## Where does the formula for free-molecular heat conduction between coaxial cylinders come from?

A quartz rod of radius 5 mm is held at 400 K inside a coaxial steel tube of radius 20 mm at 300 K. The gap contains water vapour, and a gauge at the tube's temperature reads 0.01 Pa. For small temperature differences and diffuse re-emission, the heat flux that the gas carries from the rod is supposed to be

$$q=a_e\,\frac{\gamma+1}{2(\gamma-1)}\,p\sqrt{\frac{k}{2\pi mT}}\,(T_1-T_2),\qquad \frac1{a_e}=\frac1{a_1}+\frac{A_1}{A_2}\left(\frac1{a_2}-1\right).\tag{1}$$

Index 1 means the rod and 2 the tube, $A_i$ are the areas, $a_i$ the accommodation coefficients, $\gamma$ the heat-capacity ratio, $m$ the molecular mass and $k$ Boltzmann's constant.

What is the simplest model that gives this? Why does the area ratio appear, and which $p$ and $T$ should I insert?

## Answer

Two walls and two populations of molecules suffice. Take infinitely long cylinders of radii $r_1<r_2$ in a steady state, with these premises:

- Molecules do not collide with each other, and each one that hits a wall leaves it again.
- The outgoing direction follows the cosine law, independently of the molecule's energy and past.
- With probability $a_i>0$, wall $i$ thermalises the molecule: it gets the speed and internal energy of a molecule effusing from an equilibrium gas at $T_i$. Otherwise it keeps both.
- A molecule has $j$ classical internal degrees of freedom, each holding $kT/2$ in equilibrium.

Call a molecule *hot* if it was last thermalised on the rod and *cold* if on the tube.

**Where the molecules go**

The rod is convex, so every molecule leaving it hits the tube. For a molecule leaving the tube, project the path onto the cross-section and let $\varphi$ be its angle to the wall normal. The cosine law gives $\varphi$ the probability density $\tfrac12\cos\varphi$. The path meets the rod if $r_2|\sin\varphi|<r_1$, which has probability

$$f=\frac{r_1}{r_2}=\frac{A_1}{A_2}.$$

If $\Gamma_i$ molecules leave wall $i$ per unit area and time, number balance at the rod requires $A_1\Gamma_1=fA_2\Gamma_2$. Both walls therefore emit and receive the same flux $\Gamma$.

**The two populations**

Let $x_i$ be the hot fraction among molecules leaving wall $i$. All arrivals at the rod come from the tube. Of the arrivals at the tube, a fraction $f$ comes from the rod and $1-f$ from the tube itself. Hence

$$x_1=a_1+(1-a_1)x_2,\qquad x_2=(1-a_2)\left[fx_1+(1-f)x_2\right].\tag{2}$$

These rearrange to

$$1-x_2=\frac{x_1-x_2}{a_1},\qquad x_2=f\left(\frac1{a_2}-1\right)(x_1-x_2).$$

Adding them gives the solution:

$$x_1-x_2=a_e,\qquad x_2=a_ef\left(\frac1{a_2}-1\right).$$

So $a_e$ is the hot fraction leaving the rod minus the hot fraction returning. The area ratio enters because a molecule strikes the tube $1/f$ times on average between visits to the rod. As $f\to0$ it returns cold, and $a_e\to a_1$.

The plot below shows $x_1$, $x_2$ and their difference $a_e$ against the area ratio, for the assumed values $a_1$ = 0.8 and $a_2$ = 0.6. As the gap narrows, more molecules return to the rod still hot: $x_2$ rises faster than $x_1$, and $a_e$ falls from $a_1$ to 0.522 as $f\to1$. Your cylinders, with $f$ = 0.25, have $a_e$ = 0.706.

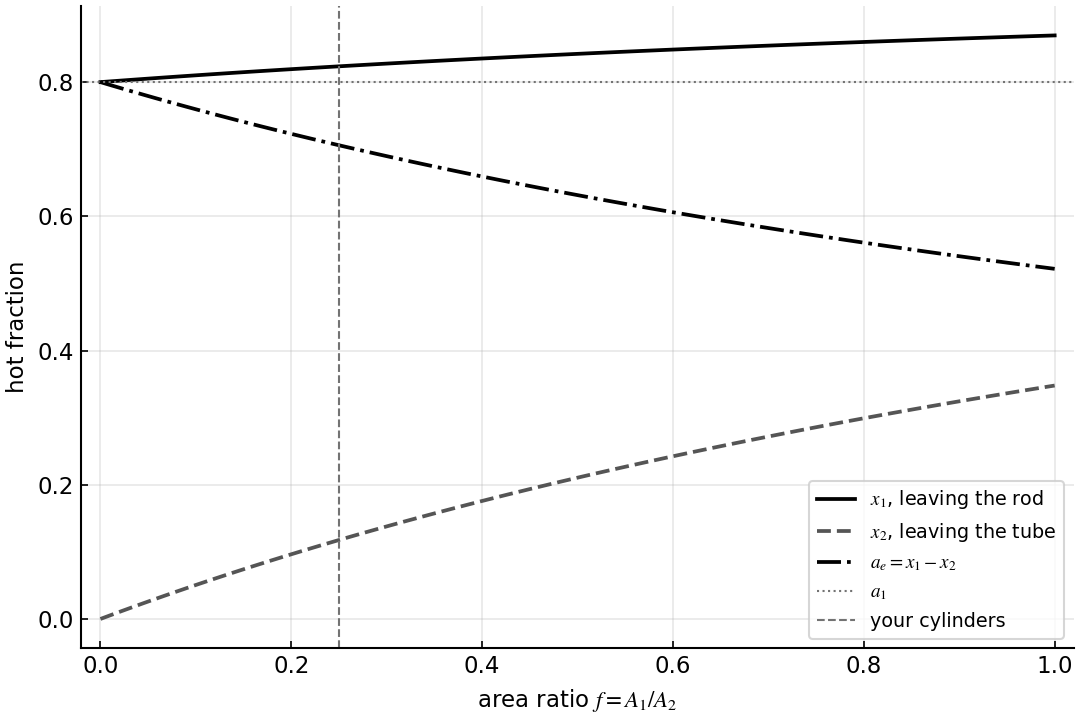

**The energy carried**

Effusing molecules have a speed distribution proportional to $v^3e^{-mv^2/2kT}$, with mean kinetic energy $2kT$. Including the internal energy, each carries on average $\varepsilon(T)=(2+j/2)kT$. Since $\gamma=(5+j)/(3+j)$, we have $2+j/2=(\gamma+1)/[2(\gamma-1)]$. Outgoing minus incoming energy at the rod is then

$$q=\Gamma(x_1-x_2)\left[\varepsilon(T_1)-\varepsilon(T_2)\right]=a_e\,\frac{\gamma+1}{2(\gamma-1)}\,\Gamma k\,(T_1-T_2).\tag{3}$$

Treat the gauge as a chamber of equilibrium gas at $p$ and $T$, joined to the tube by a hole too small to disturb either. The fluxes through the hole balance, so

$$\Gamma=\frac{p}{\sqrt{2\pi mkT}}.$$

This turns (3) into (1). **With the gauge's pressure and temperature, the model obeys (1) for any temperature difference.**

**Your numbers**

Take $m$ = 18 amu and assume $j$ = 3 rotational degrees of freedom, so that $\gamma=4/3$. Assume also $a_1$ = 0.8 and $a_2$ = 0.6. The results belong to this model of the vapour and the two surfaces.

| Quantity | Value |
|---|---|
| Area ratio $f$ | 0.25 |
| Hot fraction leaving the rod, $x_1$ | 0.824 |
| Hot fraction leaving the tube, $x_2$ | 0.118 |
| Effective coefficient $a_e$ | 0.706 |
| Molecular flux $\Gamma$ | 3.59 × 10²⁰ m⁻² s⁻¹ |
| Heat flux $q$ | 1.22 W/m² |
| Power per length, $2\pi r_1q$ | 38.4 mW/m |

**Comparison with the general statement**

In general, $a_i$ is defined through mean energies: it is the fraction of the way by which a wall moves the mean energy per molecule from its incoming value towards $\varepsilon_i=\varepsilon(T_i)$. For cosine-law emission with mean energy $E_i$ independent of direction,

$$E_1=a_1\varepsilon_1+(1-a_1)E_2,\qquad E_2=a_2\varepsilon_2+(1-a_2)\left[fE_1+(1-f)E_2\right].$$

Substituting $E_i=\varepsilon_2+x_i(\varepsilon_1-\varepsilon_2)$ returns (2). Thus $q=\Gamma(E_1-E_2)$ equals (3) without the all-or-nothing rule for thermalisation.

The condition of a small temperature difference arises if $p$ and $T$ are read as local values in the gap. In the model, the gas at the rod's surface consists of half-Maxwellian streams. Per unit flux, a stream at $T_i$ contributes $\sqrt{\pi m/2kT_i}$ to the density and $\sqrt{\pi mkT_i/2}$ to the pressure. With $w=(x_1+x_2)/2$, the totals are

$$n_s=\Gamma\sqrt{\frac{2\pi m}{k}}\left(\frac{w}{\sqrt{T_1}}+\frac{1-w}{\sqrt{T_2}}\right),\qquad p_s=\Gamma\sqrt{2\pi mk}\left(w\sqrt{T_1}+(1-w)\sqrt{T_2}\right).$$

Inserting $p_s$ and $T_s=p_s/(n_sk)$ into (1) gives a flux $q_s$ with

$$\frac{q_s}{q}=\sqrt{1+w(1-w)\frac{\left(\sqrt{T_1}-\sqrt{T_2}\right)^2}{\sqrt{T_1T_2}}}=1+\frac{w(1-w)}8\,\delta^2+O(\delta^3),$$

where $\delta=(T_1-T_2)/T_2$. The two readings therefore agree as $\delta\to0$. With your temperatures the model has $p_s$ = 0.0107 Pa and $T_s$ = 343 K, and $q_s$ exceeds $q$ by 0.26 %.